Self-boosting of a NAND channel against a nonlinear depletion layer

Problem

A planar NAND string has N = 32 memory cells in series between two select transistors. It lies on a p-well doped uniformly with an acceptor density N_A = 3 × 10¹⁷ cm⁻³, at T = 300 K. The well is grounded, and all voltages are measured from it. To inhibit programming, the channel of the string is precharged, both select transistors are turned off, and the word lines are raised. The isolated channel then follows the gates upward. This is self-boosting.

The string is a model system with the following assumed parameters. The semiconductor has permittivity ε_s = 12 ε₀ and intrinsic carrier density n_i = 10¹⁰ cm⁻³. The tunnel dielectric, which is the layer of the gate stack that touches the channel, has permittivity ε_ox = 4 ε₀. The whole stack, from word line to channel, has capacitance per unit area C = ε_ox/t, with equivalent thickness t = 15 nm. Half of the cells are erased, with an assumed threshold voltage of −1 V, and half are programmed, with an assumed threshold voltage of 1 V. Both thresholds refer to a channel at zero voltage.

At the moment of isolation every word line is at V_G0 = 4 V and the channel is at V_ch0 = 1 V. Use these premises, with q the elementary charge and k Boltzmann's constant.

1. The cells have equal areas, and the electrostatics of each is one-dimensional. The gaps between cells and the select transistors add no capacitance to the channel.

2. The inversion electrons form a sheet of zero thickness at the surface. Beneath it lies a depletion layer of width W, with fully ionised acceptors and a sharp edge inside the well.

3. Where the sheet is present, the total band bending is ψ_s = ψ + V_ch. Here V_ch is the quasi-Fermi potential of the electrons, and ψ = (2kT/q) ln(N_A/n_i) is the band bending in inversion at V_ch = 0, taken as constant. When every cell holds inversion electrons, the layer is called connected, and it has a single value of V_ch.

4. After isolation no electron enters or leaves the channel: there is no leakage through the select transistors, no generation or recombination, and no tunnelling. The charge stored in each gate stack is fixed, and the interface with the channel carries no trapped charge.

(a) Find the electron charge in each cell, and show that the inversion layer is connected at the moment of isolation.

(b) Derive the channel voltage after all word lines rise by the same swing ΔV. Evaluate it for a final word-line voltage V_pass = 9 V.

(c) Find the coupling ratio between gate and channel. Compare the result of (b) with that of a capacitive divider in which the depletion capacitance keeps its initial value.

(d) Find the pass voltage that boosts the channel to 6 V.

(e) Starting from the final state of (b), the word line of one erased cell is raised further to V_pgm = 16 V. Find the channel voltage and check that the layer stays connected. Compare the tunnel field of this selected cell with that of an identical cell in a string whose channel is held at zero.

Solution

(a) Charge balance of a cell

Let x be the depth below the surface and φ(x) the electrostatic potential relative to the neutral well. In the depletion layer the charge density is −qN_A, so Poisson's equation reads d²φ/dx² = qN_A/ε_s. The potential and the field vanish at x = W, which gives

φ(x) = qN_A(W − x)²/(2ε_s),  ψ_s = φ(0) = qN_A W²/(2ε_s).

Write Q_d and Q_n for the magnitudes, per unit area, of the depletion charge and the electron charge; both charges are negative. Then Q_d = qN_A W = √(2qε_s N_A ψ_s). Define the variable u and the body factor g by

u = √(V_ch + ψ),  g = √(2qε_s N_A)/C.

Both have the unit V^(1/2). In terms of them,

ψ_s = u²,  Q_d = Cgu,  W = 2ε_s u/(Cg).  (1)

Label the cells by j. The flat-band voltage V_FB,j contains the work-function difference and the effect of the stored charge, and by premise 4 it is constant. The stack is a linear dielectric, so the displacement that it delivers to the semiconductor surface is C(V_G,j − V_FB,j − ψ_s), where V_G,j is the word-line voltage. By Gauss's law this equals Q_n,j + Q_d. With (1),

V_G,j − V_FB,j = u² + gu + Q_n,j/C.  (2)

The threshold voltage is the gate voltage at which Q_n,j = 0 with V_ch = 0, so V_T,j = V_FB,j + ψ + g√ψ. Eliminating the flat-band voltage from (2) gives

Q_n,j/C = V_G,j − V_T,j − V_ch − g(u − √ψ).  (3)

The data give

C = ε_ox/t = 0.00236 F/m²,
ψ = 2 × 0.02585 V × 17.22 = 0.890 V,
g = 1.354 V^(1/2),
u₀ = √(V_ch0 + ψ) = 1.375 V^(1/2).

The body term in (3) is initially g(u₀ − √ψ) = 0.58 V. For a programmed cell,

Q_n/C = 4 V − 1 V − 1 V − 0.58 V = 1.42 V,

which corresponds to 2.09 × 10¹² electrons per cm². For an erased cell Q_n/C = 3.42 V, or 5.03 × 10¹² electrons per cm². Both charges are positive, so the layer is connected.

(b) Boosting at conserved electron charge

Let word line j rise by ΔV_j, and suppose that the layer stays connected, so that all cells share one value of u. Subtracting the initial form of (2) from the final form removes the flat-band voltage:

ΔV_j = (u² − u₀²) + g(u − u₀) + ΔQ_n,j/C.  (4)

The cells have equal areas and the total electron charge is conserved, so the changes ΔQ_n,j sum to zero. Averaging (4) over the N cells therefore gives

⟨ΔV⟩ = (u² − u₀²) + g(u − u₀),  (5)

where ⟨ΔV⟩ is the arithmetic mean of the swings. Subtracting (5) from (4) gives the redistribution of electrons along the string:

ΔQ_n,j = C(ΔV_j − ⟨ΔV⟩).  (6)

For a uniform swing, ΔV_j = ⟨ΔV⟩ = ΔV, and (6) shows that each cell keeps its own electron charge. A layer that is connected at the start then stays connected, as was supposed.

Completing the square in (5) gives (u + g/2)² = (u₀ + g/2)² + ΔV. Since u is positive, the positive root applies:

u = −g/2 + √[(u₀ + g/2)² + ΔV],  V_ch = u² − ψ.  (7)

This is the boosting law for ΔV ≥ 0, under premises 1 to 4 and with every cell inverted at the start. The threshold voltages do not appear in it. For given V_ch0 and ΔV, all patterns of stored data that leave the initial layer connected lead to the same channel voltage.

Here ΔV = V_pass − V_G0 = 5.00 V and (u₀ + g/2)² = 4.209 V, so

u = −0.677 V^(1/2) + √(9.209 V) = 2.358 V^(1/2),

V_ch = 5.56 V − 0.89 V = 4.67 V.

To see how the swing is shared, write ΔV_ch = V_ch − V_ch0 = u² − u₀² in (5):

ΔV = ΔV_ch + g(u − u₀).  (8)

The channel rises by 3.67 V. The remaining 1.33 V equals ΔQ_d/C and is the added voltage across the gate stack. It supports the acceptor charge uncovered as the depletion layer widens, according to (1), from W₀ = 91.4 nm to W = 157 nm. In the limit g → 0 this term vanishes and the channel takes the whole swing.

(c) Coupling ratio

Differentiating (5) gives dΔV = (2u + g) du, while dV_ch = 2u du. The differential coupling ratio is therefore

r = dV_ch/dΔV = 2u/(2u + g).  (9)

By (1), the differential depletion capacitance per unit area is C_d = dQ_d/dV_ch = Cg/(2u) = ε_s/W. Equation (9) can thus be written r = C/(C + C_d): for a small step the string is a divider formed by the stack and the depletion layer in series. During the swing C_d falls from 0.00116 F/m² to 6.78 × 10⁻⁴ F/m², and r rises from r₀ = 0.670 to 0.777. The second derivative,

d²V_ch/dΔV² = 2g/(2u + g)³,

is positive, so the channel voltage is a convex function of the swing. Each further volt on the gates boosts the channel more than the preceding one.

For the finite swing, factor both changes: ΔV_ch = (u − u₀)(u + u₀) and ΔV = (u − u₀)(u + u₀ + g). Their quotient is the mean coupling ratio,

ΔV_ch/ΔV = (u + u₀)/(u + u₀ + g) = C/[C + 2ε_s/(W₀ + W)].  (10)

The divider formula thus holds for the whole swing when the depletion capacitance is evaluated at the mean of the initial and final widths. That mean width is 124 nm, and the mean ratio is 0.734.

A divider with the depletion capacitance frozen at its initial value predicts instead

V_ch0 + r₀ΔV = 1 V + 0.670 × 5.00 V = 4.35 V.

To find its error, put δ = u − u₀, so that ΔV_ch = δ(2u₀ + δ) and ΔV = δ(2u₀ + g + δ). Since r₀(2u₀ + g) = 2u₀, the terms linear in δ cancel in the difference:

ΔV_ch − r₀ΔV = (1 − r₀)δ² = g(u − u₀)²/(2u₀ + g).  (11)

The right side is positive for every positive swing, so the frozen divider underestimates the boost. In this problem the shortfall is 0.32 V, or 8.7 % of the rise of the channel voltage.

The pass voltage V_pass increases from V_G0 = 4 V in the plot, which shows the resulting channel voltage at fixed V_ch0 = 1 V and g = 1.354 V^(1/2). The boosting law (7) starts tangent to the frozen divider, with slope r₀ = 0.670, and bends upward as the depletion layer widens, so the gap (11) grows with the swing. It stays below the line of unit slope, the limit g → 0 in which the channel takes the whole swing.

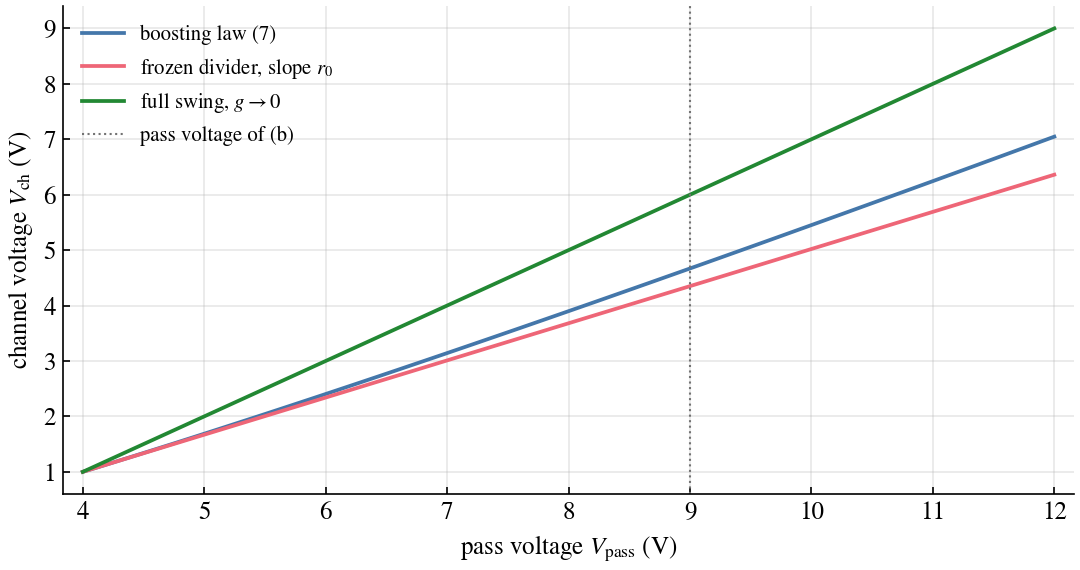

(d) Pass voltage for a prescribed channel voltage

When V_ch is prescribed, u is known and (8) gives the swing directly. For V_ch = 6 V,

u = √(6 V + 0.890 V) = 2.625 V^(1/2),

ΔV = 5.00 V + 1.354 V^(1/2) × 1.250 V^(1/2) = 6.69 V.

The word lines must reach V_pass = V_G0 + ΔV = 10.69 V. The frozen divider would call for the larger swing (V_ch − V_ch0)/r₀ = 7.46 V.

(e) One word line at the programming voltage

Equations (5) and (6) were derived for arbitrary swings. As long as the layer is connected, (7) therefore holds with ΔV replaced by ⟨ΔV⟩. With N − 1 word lines at V_pass = 9 V and one at V_pgm,

⟨ΔV⟩ = V_pass − V_G0 + (V_pgm − V_pass)/N = 5.000 V + 0.219 V = 5.219 V.

Equation (7) then gives u = 2.394 V^(1/2) and V_ch = 4.84 V.

By (6), each unselected cell gives up electron charge of magnitude C(V_pgm − V_pass)/N per unit area, and the selected cell collects all of it. The programmed cells start with the fewest electrons and would be emptied first. The layer stays connected if

(V_pgm − V_pass)/N < Q_n,min/C,  (12)

where Q_n,min is the initial electron charge of a programmed cell. The left side is 0.22 V and the right side, from (a), is 1.42 V. The condition is met at the end of the ramp, and hence throughout it, because the left side grows with the voltage of the selected line.

By Gauss's law, the field in the tunnel dielectric at the channel surface is E = (Q_n + Q_d)/ε_ox, directed from the gate toward the channel. Inserting (1) and (3) and using C/ε_ox = 1/t gives

E = (V_G − V_T + g√ψ − V_ch)/t.  (13)

For the selected erased cell, V_pgm − V_T + g√ψ = 18.28 V. In the string whose channel is held at zero, (13) gives

E = 18.28 V / 15 nm = 1.218 V/nm.

In the boosted string it gives

E = (18.28 V − 4.84 V) / 15 nm = 0.896 V/nm.

Self-boosting thus lowers the tunnel field of the selected cell in this model by V_ch/t = 0.323 V/nm, which is 26.5 % of the field in the string with the grounded channel.

At fixed V_pgm, a change of the pass voltage changes ⟨ΔV⟩ by (N − 1)/N times as much. By (9), the boosted channel responds with dV_ch/dV_pass = r(N − 1)/N = 0.755. Raising V_pass therefore lowers the field of the inhibited cell at a rate of 0.0503 V/nm per volt. The same word lines drive the unselected cells of the string whose channel is held at zero, and by (13) their tunnel field rises at the larger rate 1/t = 0.0667 V/nm per volt.